## Hydrogen flux through a flat palladium plate

**Problem.** Hydrogen crosses a (001) single-crystal Pd plate of thickness $h=$ 10 μm at $T=$ 300 K. Its number density $c$, counted per undeformed volume, is fixed at $c_1=$ 5 × 10²⁶ m⁻³ on the face $z=0$ and at zero on $z=h$. The edges hold the plate flat but exert no net in-plane force, and both faces are traction-free.

I use the compiled room-temperature values $C_{11}=$ 227.1 GPa and $C_{12}=$ 176.04 GPa (listed by Blaschke), taken as independent of composition. The model has an assumed partial volume $\Omega=$ 3 Å³ per H atom and an assumed constant diffusivity $D=$ 5 × 10⁻¹¹ m²/s without self-stress. Find $D_{\rm eff}$ at $z=0$ and the steady flux $J$.

**Stress.** I take small strains, isotropic swelling and tension as positive. Free swelling gives a linear strain $\Omega c/3$. Flatness makes the total in-plane strain $e$ uniform through the thickness, so the in-plane elastic strain is $\eta=e-\Omega c/3$. From $\sigma_{zz}=2C_{12}\eta+C_{11}\eta_z=0$ I get $\eta_z=-2C_{12}\eta/C_{11}$, hence

$$\sigma=M\eta,\qquad M=C_{11}+C_{12}-\frac{2C_{12}^2}{C_{11}}=\frac{E}{1-\nu},$$

where $E$ and $\nu$ belong to the cube axes. Numerically, $M=$ 130 GPa.

Zero net force, $\int_0^h\sigma\,dz=0$, gives $e=\Omega\bar c/3$, with $\bar c$ the thickness average. Therefore

$$\sigma=-\frac{M\Omega}{3}(c-\bar c).$$

**Flux.** For an ideal dilute solute, I differentiate the free energy density with respect to $c$ at fixed total strain. The elastic part contributes $-(\Omega/3)\,{\rm tr}\,\boldsymbol\sigma=-2\Omega\sigma/3$, so

$$\mu=\mu_0+k_BT\ln\frac{c}{c_0}+\frac{2M\Omega^2}{9}(c-\bar c),$$

with $c_0$ a constant reference density. With mobility $D/(k_BT)$ and uniform $T$,

$$J=-\frac{Dc}{k_BT}\frac{\partial\mu}{\partial z}=-D(1+\beta c)\frac{\partial c}{\partial z},\qquad \beta=\frac{2M\Omega^2}{9k_BT}.$$

The average $\bar c$ drops out because it does not depend on $z$. Thus

$$D_{\rm eff}=D\left[1+\frac{2E\Omega^2c}{9(1-\nu)k_BT}\right].$$

**Numbers.** The coefficient is $\beta=$ 62.9 Å³, which makes $\beta c_1=$ 0.0314, a dimensionless number. At the upstream face,

$D_{\rm eff}(c_1)=D(1+\beta c_1)=$ 5.157 × 10⁻¹¹ m²/s.

In steady state $J$ is independent of $z$. Integrating across the plate gives

$$Jh=\int_0^{c_1}D(1+\beta c)\,dc,\qquad J=\frac{Dc_1}{h}\left(1+\frac{\beta c_1}{2}\right).$$

Without self-stress, $Dc_1/h=$ 2.500 × 10²¹ m⁻² s⁻¹. With it,

$J=$ 2.539 × 10²¹ m⁻² s⁻¹.

**Result.** In this model, self-stress raises the diffusivity at the upstream face by 3.14 % and the steady flux by 1.57 %. The flux gain is half the upstream diffusivity gain because the integral averages $1+\beta c$ uniformly over concentrations from zero to $c_1$.

The upstream diffusivity gains twice as much as the steady flux at every partial volume $\Omega$ in the figure, which is drawn for $c_1=$ 5 × 10²⁶ m⁻³ and $T=$ 300 K with the elastic constants above. Both gains grow as $\Omega^2$, so they depend strongly on the assumed value, marked by the vertical line.

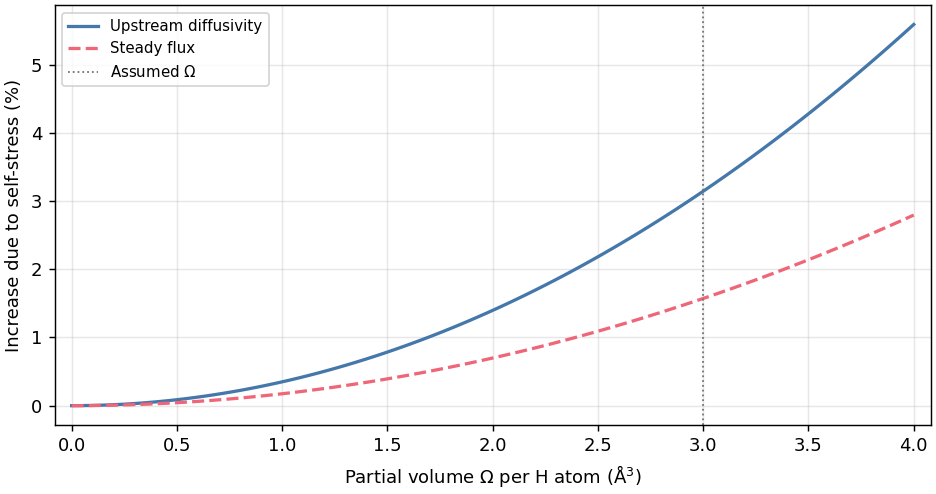

